\section{Sign of line tilt in classical specular scatterometry}

For lines of a reciprocal material, with the plane of incidence across the lines, the specular amplitude at incidence angle $\theta$ equals that at $-\theta$. If an upright line is mirror symmetric, this makes each specular amplitude an even function of its tilt. The sign of a lean is then absent from the specular data, and a small lean enters through its square. This page proves the result and finds how the remaining quadratic signal scales.

\subsection{Geometry and dimensionless groups}

The grating has period $p$ along $x$ and is uniform along $y$. The coordinate $z$ points down, with the line tops at $z=0$ and their feet at $z=h$. Fields vary as $e^{-i\omega t'}$, where $t'$ is time. Media are nonmagnetic, with scalar permittivities that may be complex. Define
\begin{equation}
k_0=\frac{2\pi}{\lambda},\quad K=\frac{2\pi}{p},\quad \alpha_m=k_0\sin\theta+mK,\quad q_m=\sqrt{k_0^2-\alpha_m^2},
\end{equation}
with $\mathrm{Im}\,q_m\ge0$, and $\beta=q_0=k_0\cos\theta$. The medium above is air.

A leaning line is a sheared rectangle: its horizontal width $w$ and vertical height $h$ stay fixed, and
\begin{equation}
\varepsilon(x,z)=\varepsilon_{\rm up}(x-tz),\qquad t=\tan\delta .
\end{equation}
For $t>0$ the foot is displaced towards $+x$ relative to the top. The total offset is $ht$.

Maxwell's equations keep their form when all lengths are scaled together at fixed permittivities. The four lengths $\lambda,p,h,w$ therefore enter through three ratios:
\begin{equation}
r=F\!\left(\frac p\lambda,\ \frac hp,\ f=\frac wp,\ t,\ \theta,\ \varepsilon_{\rm line},\ \varepsilon_{\rm sub}\right).
\end{equation}
Two combinations used below are $Kh$, the height in units of $p/2\pi$, and $Kht$, the phase of the first grating harmonic accumulated by the lean.

\subsection{Reciprocity and evenness}

In this mounting the two polarisations decouple. Let $u=E_y$ for s and $u=H_y$ for p polarisation. Both obey
\begin{equation}
\nabla\cdot(\rho\nabla u)+k_0^2\sigma u=0,
\end{equation}
with $(\rho,\sigma)=(1,\varepsilon)$ for s and $(1/\varepsilon,1)$ for p. Let $u$ be the solution for incidence at $\theta$ and $v$ that for $-\theta$, on the same structure. Their Bloch factors cancel in the product $uv$, so the side faces of one period contribute nothing to Green's identity. Hence
\begin{equation}
W=\int_0^p\rho\,(u\,\partial_zv-v\,\partial_zu)\,dx
\end{equation}
is independent of $z$. In the homogeneous substrate, order $m$ of $u$ pairs with order $-m$ of $v$. Both are outgoing with the same vertical wavenumber, so $W=0$. In air the same pairing removes all orders except the zeroth, where
\begin{equation}
u_0=e^{i\beta z}+r(\theta)e^{-i\beta z},\qquad v_0=e^{i\beta z}+r(-\theta)e^{-i\beta z}.
\end{equation}
This leaves $W=2i\beta p\,[r(\theta)-r(-\theta)]$. For $\beta\ne0$,
\begin{equation}
r(\theta)=r(-\theta).
\end{equation}
No step used a real permittivity or a symmetric profile.

Now take an upright line with $\varepsilon_{\rm up}(x)=\varepsilon_{\rm up}(-x)$. Reflection $x\to-x$ reverses both the tilt and the incidence angle, so $r(\theta;t)=r(-\theta;-t)$. With reciprocity at fixed $t$,
\begin{equation}
r(\theta;t)=r(\theta;-t).
\end{equation}
The ratio $r_p/r_s$ is even as well wherever $r_s\ne0$. If the upright profile is asymmetric, the mirror step fails while reciprocity remains, so evenness in an added tilt no longer follows.

\subsection{Small tilt: a square-root detection limit}

Where $r$ is smooth in $t$, evenness gives
\begin{equation}
r(t)=r(0)+Ct^2+O(t^4),\qquad \frac{dr}{dt}=2Ct+O(t^3).
\end{equation}
If a complex amplitude is resolved to $\sigma$, the smallest lean distinguishable from an upright line is
\begin{equation}
|t|_{\min}=\sqrt{\sigma/|C|}.
\end{equation}
Reducing $\sigma$ a hundredfold lowers this limit tenfold. The sign stays undetermined at any $\sigma$.

\subsection{Weak contrast in s polarisation}

To find what sets $C$, consider lines standing in air without a substrate, with $\varepsilon=1+\Delta$ inside the line and small $|\Delta|$. The harmonics of $\varepsilon-1$ are
\begin{equation}
\varepsilon_m(z)=a_me^{-imKtz},\qquad a_0=f\Delta,\quad a_m=\Delta\frac{\sin\pi mf}{\pi m}\ (m\ne0).
\end{equation}
The first Born term contains $a_0$ alone and is independent of tilt: a shear moves material sideways without changing its lateral average. The second term scatters from order 0 to $m$ and back. With the Green function $(i/2q_m)e^{iq_m|z-z'|}$, its tilt-dependent part is
\begin{equation}
r^{(2)}=-\frac{k_0^4}{4\beta}\sum_{m\ne0}\frac{a_m^2}{q_m}D_m(t),
\end{equation}
\begin{equation}
D_m=\int_0^h\!\!\int_0^h e^{i\beta(z+z')+iq_m|z-z'|}\cos[mKt(z-z')]\,dz\,dz'.
\end{equation}
The scattering product supplies $e^{imKt(z-z')}$. The rest of the integrand is unchanged by exchanging $z$ and $z'$, so the sine part integrates to zero. Each diffraction path is thus separately even in $t$.

For an evanescent order write $q_m=i\kappa$ and $g=|m|K$. Direct integration gives $D_m=\tfrac12[A(\kappa-igt)+A(\kappa+igt)]$, where
\begin{equation}
A(a)=\frac{2}{a+i\beta}\left[B-\frac{1-e^{-(a-i\beta)h}}{a-i\beta}\right],\qquad B=\frac{e^{2i\beta h}-1}{2i\beta}.
\end{equation}

\paragraph{Low lines.} For $\kappa h,\beta h,ght\ll1$, expanding the integrand gives
\begin{equation}
D_m(t)-D_m(0)\simeq-\frac{g^2t^2h^4}{12}\left(1+i\beta h-\frac35\kappa h\right).
\end{equation}
This applies harmonic by harmonic. For a sharp-edged line with $0<f<1$, the sum of $|m|a_m^2$ diverges logarithmically, so the low-line form cannot be summed over all $m$.

\paragraph{Tall lines of short period.} Let $K\gg k_0$ and $Kh\gg1$. Then $\kappa_{\pm m}=g\pm k_0\sin\theta+O(k_0^2/g)$, and the linear shifts cancel between $m$ and $-m$. At leading order $D_m\simeq2B/[g(1+t^2)]$. The remaining sum is
\begin{equation}
\sum_{m\ne0}\frac{a_m^2}{(mK)^2}=\frac{p^2}{12}f^2(1-f)^2\Delta^2 .
\end{equation}
Comparison with the first Born amplitude $ik_0^2\,\delta\varepsilon\,B/(2\beta)$ of a uniform layer shows that the lean acts as a permittivity shift
\begin{equation}
\delta\varepsilon_s=-\frac{\pi^2}{3}\left(\frac p\lambda\right)^2f^2(1-f)^2\Delta^2\,\frac{t^2}{1+t^2}.
\end{equation}
The s signal therefore falls as $p^2$ at fixed height and tilt.

\paragraph{Height crossover.} For $\beta h\ll1$ and $\kappa=g$, the $t^2$ term is $-t^2h^2\varphi(gh)$, with
\begin{equation}
\varphi(X)=\frac{2X-6+(X^2+4X+6)e^{-X}}{X^2}.
\end{equation}
Its limits are $X^2/12$ for small $X$ and $(2/X)(1-3/X)$ for large $X$. The leading forms meet at $X=24^{1/3}$. For the first harmonic this is $h=$ 0.459 $p$. There $\varphi$ is 0.210 times the common value of the two leading forms, so the crossover is broad.

\paragraph{Large tilt.} For $gt\gg\kappa,\beta$ and $ght\gg1$,
\begin{equation}
D_m\simeq\frac{2}{g^2t^2}\left[(\kappa+i\beta)B+1-e^{-(\kappa-i\beta)h}\cos(ght)\right].
\end{equation}
The second-order path through $m$ fades as $t^{-2}$. The layer then approaches the response of its lateral average at this order in contrast. For $\beta\lesssim\kappa$, the tilt crossover is $t\sim\kappa/g$ for $\kappa h\gg1$ and $t\sim1/(gh)$ for $\kappa h\ll1$.

\subsection{Short period in p polarisation}

The p channel retains a tilt signal when $p/\lambda\to0$ at fixed $h$ and $t$. In this limit the grating is a uniform anisotropic layer. Continuity of tangential $E$ and normal $D$ across the line walls gives the principal values
\begin{equation}
\varepsilon_a=1+f\Delta,\qquad \varepsilon_h=\frac{1+\Delta}{1+(1-f)\Delta}
\end{equation}
parallel and normal to the walls. Here $\Delta$ need not be small. The lean rotates these axes, so
\begin{equation}
\varepsilon_{zz}=\varepsilon_a-(\varepsilon_a-\varepsilon_h)\frac{t^2}{1+t^2},\qquad \varepsilon_{xz}=(\varepsilon_a-\varepsilon_h)\frac{t}{1+t^2}.
\end{equation}
The off-diagonal element is odd in $t$. Set $\alpha=k_0\sin\theta$ and $H_y=e^{i\alpha x}e^{-i\alpha z\varepsilon_{xz}/\varepsilon_{zz}}Y(z)$. Then
\begin{equation}
Y''+\frac{\varepsilon_a\varepsilon_h}{\varepsilon_{zz}}\left(k_0^2-\frac{\alpha^2}{\varepsilon_{zz}}\right)Y=0,
\end{equation}
and the continuous flux is $\varepsilon_{zz}Y'/(\varepsilon_a\varepsilon_h)$ times the same phase factor. That factor cancels from the ratio of flux to field at each interface. The reflection depends on tilt through $\varepsilon_{zz}$ and is even.

At normal incidence the layer has effective permittivity $\varepsilon_a\varepsilon_h/\varepsilon_{zz}$. For weak contrast and small tilt its shift is $\delta\varepsilon_p\simeq f(1-f)\Delta^2t^2$. Relative to the tall-line s result,
\begin{equation}
\left|\frac{\delta\varepsilon_s}{\delta\varepsilon_p}\right|\simeq\frac{\pi^2}{3}f(1-f)\left(\frac p\lambda\right)^2 .
\end{equation}
The quadratic tilt signal is of order $(p/\lambda)^0$ in p and $(p/\lambda)^2$ in s.

\subsection{Long period: a diffracted order carries the sign}

For $\theta\ge0$, order $-1$ propagates in air when
\begin{equation}
p>p_R=\frac{\lambda}{1+\sin\theta}.
\end{equation}
Its first Born amplitude in the free-standing weak-contrast model is proportional to $\int_0^he^{i(\beta+q_{-1}+Kt)z}dz$. The intensity therefore varies as $(\sin X/X)^2$, where $X=(\beta+q_{-1}+Kt)h/2$. At $t=0$, away from zeros of the intensity,
\begin{equation}
\frac{d\ln I_{-1}}{dt}=Kh\left(\cot X-\frac1X\right).
\end{equation}
This is a first-order tilt signal. The specular evenness theorem still holds on this side of $p_R$.

\subsection{Numbers for leaning resist lines at 193 nm}

The model has $\lambda=$ 193 nm, $p=$ 90 nm, $w=$ 45 nm, $h=$ 70 nm and $\theta=$ 65$^\circ$. The assumed complex index of the resist is 1.7 + 0.05$i$, and that of the absorbing half-space below is 1.8 + 0.4$i$. These indices define a model resist and underlayer.

The contrast is not treated as small here. In s polarisation write $E_m=e^{-imKtz}S_m$ and $E_m'=e^{-imKtz}P_m$. The wave equation becomes
\begin{equation}
\frac{d}{dz}\begin{pmatrix}S\\P\end{pmatrix}=
\begin{pmatrix}it\Gamma&1\\ \mathcal A^2-k_0^2\mathcal E&it\Gamma\end{pmatrix}
\begin{pmatrix}S\\P\end{pmatrix},
\end{equation}
with $\Gamma=\mathrm{diag}(mK)$, $\mathcal A=\mathrm{diag}(\alpha_m)$ and $\mathcal E_{mn}$ the harmonic $m-n$ of $\varepsilon_{\rm up}$. The coefficients do not depend on $z$, so one matrix exponential crosses the layer. Matching to outgoing waves gives $r_s$. Orders $-3$ to $3$ are kept. This set is symmetric, so the pairing of $m$ with $-m$ survives truncation. For p polarisation the table uses the short-period limit with the same $h$, $f$ and indices; its $r_p$ is the ratio of $H_y$ amplitudes.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
$p/\lambda$ & 0.466\\
$Kh$ & 4.89\\
Threshold $p_R$ & 101 nm\\
Top-to-foot offset at 2$^\circ$ & 2.44 nm\\
$|r_s(0)|$ & 0.528\\
$|C|$ for s & 0.319\\
$|r_s(t)-r_s(0)|$ at 2$^\circ$ & 3.88 × 10⁻⁴\\
$|r_p(t)-r_p(0)|$ at 2$^\circ$, $p/\lambda\to0$ & 2.22 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

Leans of $+$2$^\circ$ and $-$2$^\circ$ give the same computed $r_s$ within the numerical tolerance. Halving the tangent of the lean divides the change of $r_s$ by 4.00, close to the factor 4 of the quadratic law. Omitting orders $\pm3$ changes $C$ by 0.050 percent.

For an assumed amplitude resolution $\sigma=$ 0.0001, the quadratic law places the s-channel detection limit at $|\delta|=$ 1.02$^\circ$.

The plot below shows the change of the specular amplitude against the signed lean for both polarisations, at $\lambda=$ 193 nm, $\theta=$ 65$^\circ$, $h=$ 70 nm and $f=$ 0.500, with $p=$ 90 nm for s and the short-period limit for p. Both curves are symmetric about the upright line and flat there, so opposite leans cannot be told apart and small ones stay below the assumed resolution $\sigma$. The s curve rises above $\sigma$ at a smaller lean than the p curve.

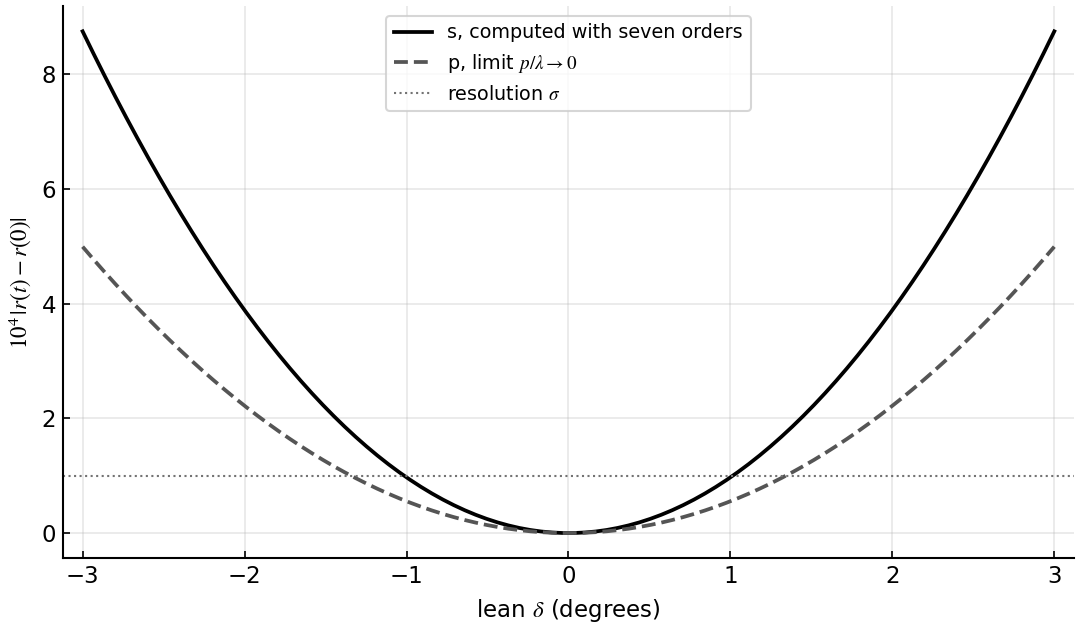

The chosen period lies below $p_R$, so no diffracted order propagates in air. At a period of 150 nm, with the same height and incidence, order $-1$ does propagate. In the weak-contrast model its logarithmic intensity slope is −3.15 percent per degree at zero tilt. Reversing the lean reverses this first-order change.

\subsection{Regimes at a glance}

\begin{center}
\begin{tabular}{lll}
\hline
Regime & Leading tilt effect & Premises\\
\hline
Small lean & $Ct^2$ & symmetric upright line\\
Low line, s & $g^2h^4t^2$ in $D_m$ & weak contrast, each $m$\\
Tall line, s & $p^2t^2/(1+t^2)$ & weak contrast, $K\gg k_0$\\
Short period, p & $t^2$, independent of $p$ & $p/\lambda\to0$\\
Large lean, s & $D_m\propto t^{-2}$ & weak contrast, fixed $h$\\
Order $-1$, $p>p_R$ & linear in $t$ & weak contrast, generic $X$\\
\hline
\end{tabular}
\end{center}

Changing wavelength, angle or polarisation within classical specular data changes $C$ but leaves the sign of $t$ hidden, because every amplitude in the set is even. A signed measurement of these symmetric lines needs a channel outside that set, such as the propagating order $-1$.